Question: Is the shielding in Ramsey's formula really independent of the magnetic field?

Ramsey's formula gives a shielding tensor with no B in it, and for a linear molecule its paramagnetic term vanishes along the axis. But a field deforms the electron cloud. Where does the derivation throw that away? Take ¹³C in acetylene with the field along the molecular axis. Does the paramagnetic term come back in a strong field, and how much does the shielding change at 20 T?

Answer

The field dependence is lost when the energy is cut off at first order in B. For a field along the axis, the paramagnetic term stays zero when that truncation is lifted. The first correction is a B² term, caused by compression of the cloud toward the axis. In the model of acetylene set up below it is 2.2 × 10⁻⁸ ppm at 20 T.

Where the assumption enters

Use atomic units: ħ = mₑ = e = 4πε₀ = 1 and μ₀/4π = α², with α the fine-structure constant. The unit of field is ħ/(ea₀²) = 2.35 × 10⁵ T. The nuclei are clamped, the electrons are nonrelativistic, and the ground state |0⟩ of the field-free Hamiltonian H₀ is a nondegenerate singlet. A uniform field conserves the total spin, so the electron-spin terms drop out of the energy through first order in the nuclear moment.

Nucleus K carries a point dipole μ. Each electron momentum p becomes p + A, with

A = ½ B × r_O + α² μ × r_K/r_K³,

where r_O and r_K are the electron's positions measured from the gauge origin O and from K. Expanding ½(p + A)² through first order in μ gives

H = H₀ + ½ B·L_O + ⅛ Σ (B × r_O)² + α² Σ μ·l_K/r_K³ + (α²/2) Σ (B × r_O)·(μ × r_K)/r_K³.   (1)

An unlabelled Σ runs over electrons, l_K = r_K × p, and L_O = Σ r_O × p. The bare nuclear energy −μ·B is kept apart, and the shielding is defined by writing the electronic energy linear in μ as μ·σ·B.

Now assume that the field is weak enough to keep just the part linear in B. The last term of (1) contributes in first-order perturbation theory, and the second and fourth terms contribute jointly in second order:

σ_ab = (α²/2) ⟨0|Σ (r_K·r_O δ_ab − r_O,a r_K,b)/r_K³|0⟩ − (α²/2) Σₙ [⟨0|Σ l_K,a/r_K³|n⟩⟨n|L_O,b|0⟩ + c.c.]/(Eₙ − E₀).   (2)

This is Ramsey's formula. The sum over n covers all excited states of H₀, continuum included. The second, paramagnetic term vanishes when L_O,b|0⟩ = 0.

The weak-field assumption has discarded the third term of (1) and all higher orders of ½ B·L_O. Time reversal leaves the energy unchanged when μ and B are both reversed, so the energy linear in μ is odd in B. The first correction to σ is therefore of order B².

Dropping the assumption

Put K at the origin, z along the molecular axis, O anywhere on that axis, and both B and μ along z. Take the ground state to be ¹Σ⁺. With ρ² = x² + y² and r = r_K, define

Q = Σ ρ²,   P = Σ l_z/r³,   D = Σ ρ²/r³.

Equation (1) becomes

H = H₀ + ½ B L_z + ⅛ B²Q + α²μ (P + ½ B D),

in which the position of O along the axis no longer appears.

Follow the eigenstate |ψ⟩ of H′ = H₀ + ⅛ B²Q that grows out of |0⟩, supposing that its level stays isolated. H′ commutes with L_z, whose integer eigenvalue cannot change continuously, so L_z|ψ⟩ = 0. Hence |ψ⟩ is also an eigenstate of the full H at μ = 0.

H′ is also invariant under reflection in a plane containing the axis. The state |ψ⟩ stays even under this reflection while P changes sign, so ⟨ψ|P|ψ⟩ = 0. The Hellmann–Feynman theorem for ∂E/∂μ at μ = 0 then gives

σ∥(B) = (α²/2) ⟨ψ|D|ψ⟩.   (3)

Under these premises the paramagnetic term is absent at every order in B, and the field acts through the shape of |ψ⟩. To first order in B²,

|ψ⟩ = |0⟩ − ⅛ B² Σₙ |n⟩⟨n|Q|0⟩/(Eₙ − E₀).

With real states, the bra and the ket in (3) contribute equally, so

σ∥(B) = σ∥(0) + τB² + O(B⁴),

τ = −(α²/8) Σₙ ⟨0|D|n⟩⟨n|Q|0⟩/(Eₙ − E₀).   (4)

A model of acetylene

Treat the 14 electrons as independent, with a plain product of orbitals as the wave function. Each electron is bound in an isotropic harmonic well of frequency ω, centred on the axis at z = d. Write m = |l_z|.

Five wells hold two electrons each in their lowest orbital, with m = 0. They stand for the two carbon cores, the C–C σ bond and the two C–H bonds. A sixth well holds the four π electrons, two each in the lowest orbitals with l_z = +1 and −1. Their contributions to L_z and P cancel in pairs.

Adding ⅛ B²ρ² to ½ ω²ρ² raises the transverse frequency to sω, where

s = √[1 + B²/(4ω²)] = 1 + B²/(8ω²) + O(B⁴).

The orbital density is then proportional to ρ^(2m) exp[−sωρ² − ω(z − d)²]. To average ρ²/r³, write 1/r³ = (4/√π) ∫₀^∞ t² exp(−t²r²) dt. The average factorizes into

⟨ρ² exp(−t²ρ²)⟩ = (m + 1)(sω)^(m+1)/(sω + t²)^(m+2),

⟨exp(−t²z²)⟩ = √[ω/(ω + t²)] exp[−ωd²t²/(ω + t²)].

The substitution u² = t²/(ω + t²) gives

⟨ρ²/r³⟩ = 4(m + 1) √(ω/π) ∫₀¹ w(u) s^(m+1) [s(1 − u²) + u²]^(−m−2) du,   (5)

with w(u) = u²(1 − u²)^m exp(−ωd²u²).

At s = 1 the factor multiplying w equals 1, and its derivative with respect to s is (m + 2)u² − 1. By (3), one electron therefore contributes

σ∥(0) = 2α²(m + 1) √(ω/π) ∫₀¹ w du,

τ = [α²(m + 1)/(4ω²)] √(ω/π) ∫₀¹ w [(m + 2)u² − 1] du.   (6)

The sum (4) gives the same value. The operator ρ² couples each orbital to a single other state, 2ω higher, which leaves τ = −α² (⟨ρ⁴/r³⟩ − ⟨ρ²⟩⟨ρ²/r³⟩)/(16ω).

The correction can have either sign. For an m = 0 orbital centred on the nucleus, (6) gives τ/σ∥(0) = +1/(40ω²), so compression increases its shielding. For a distant well, with ωd² ≫ 1, w is concentrated near u = 0 and the ratio tends to −1/(8ω²). There ρ²/r³ reduces to ρ²/d³, which compression lowers.

How large it is

All the following parameters are assumed round values, so the results are the model's. The carbons are 1.2 Å apart, the C–C σ and π wells sit at the midpoint, and each C–H well lies 0.7 Å outside its carbon. In atomic units, ω is 20 for the cores, 1 for the C–C σ bond, 0.7 for the C–H bonds and 0.5 for the π electrons.

A field of 20 T is 8.51 × 10⁻⁵ atomic units. Multiplying (6) by the occupation numbers gives, for each well, σ∥(0) followed by τB²:

Core of the ¹³C atom: 179.1 ppm; 8.1 × 10⁻¹¹ ppm
Other carbon core: 0.2 ppm; −5.0 × 10⁻¹³ ppm
C–C σ bond: 19.6 ppm; 3.1 × 10⁻¹⁰ ppm
Near C–H bond: 16.9 ppm; 8.1 × 10⁻¹⁰ ppm
Far C–H bond: 1.6 ppm; −2.0 × 10⁻⁹ ppm
π electrons: 34.8 ppm; 2.3 × 10⁻⁸ ppm
Total: 252.4 ppm; 2.2 × 10⁻⁸ ppm

The atom's own core supplies 71% of the shielding but just 0.37% of the correction, because its stiff well resists compression. The π electrons dominate the correction, and the two distant wells contribute with negative sign. The size depends on the stiffness of the π well: an assumed ω of 0.3 there multiplies the total τ by 3.0.

The resonance frequency is proportional to B(1 − σ∥). With the original parameters, the correction lowers it at 20 T by a fraction 2.2 × 10⁻¹⁴. A shielding change of 0.001 ppm would take 4200 T, and at that field the change computed from the unexpanded integral (5) still agrees with τB² to one part in a thousand.

The shielding change σ∥(B) − σ∥(0) of ¹³C is plotted against the field for the original parameters, both as τB² and from (5) summed over the six wells with the orbital occupations held fixed. It grows as B² from 2.2 × 10⁻⁸ ppm at 20 T to well beyond the 0.001 ppm line. The full result falls clearly below τB² only when B becomes comparable to 2ω of the π well, or 2.4 × 10⁵ T, where the expansion of s fails.

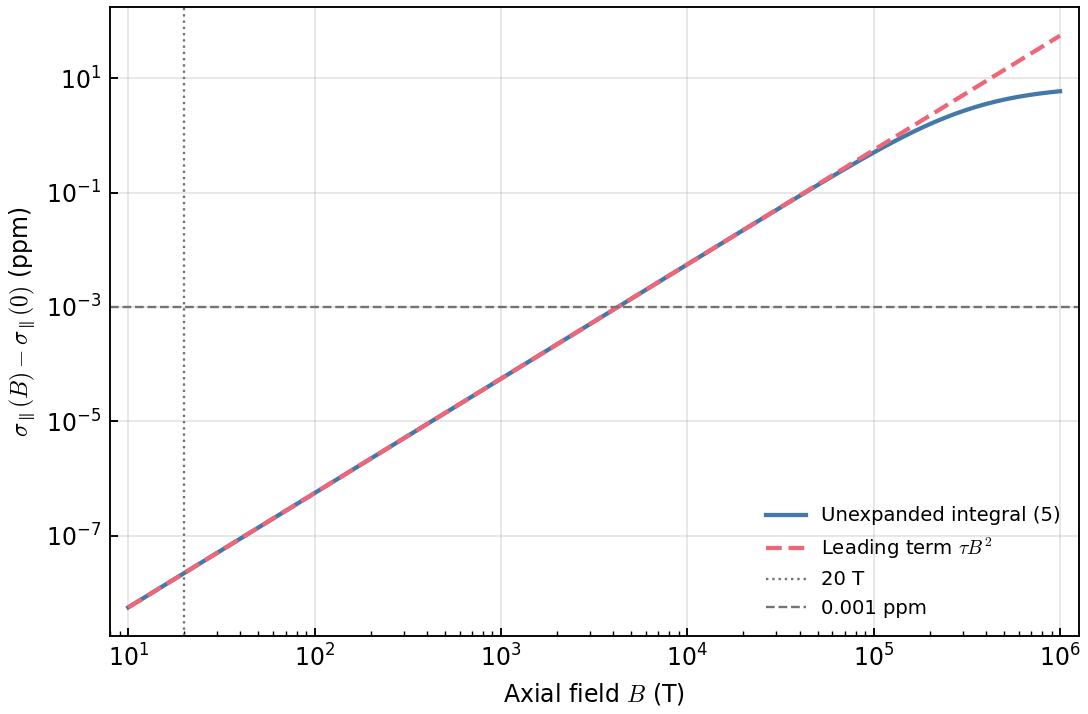

For clamped nuclei, nonrelativistic electrons in an isolated ¹Σ⁺ state and a field along the axis, the first correction to Ramsey's formula is thus τB², with τ given by (4). For ¹³C in this model of acetylene at 20 T, it is a fraction 8.8 × 10⁻¹¹ of the axial shielding.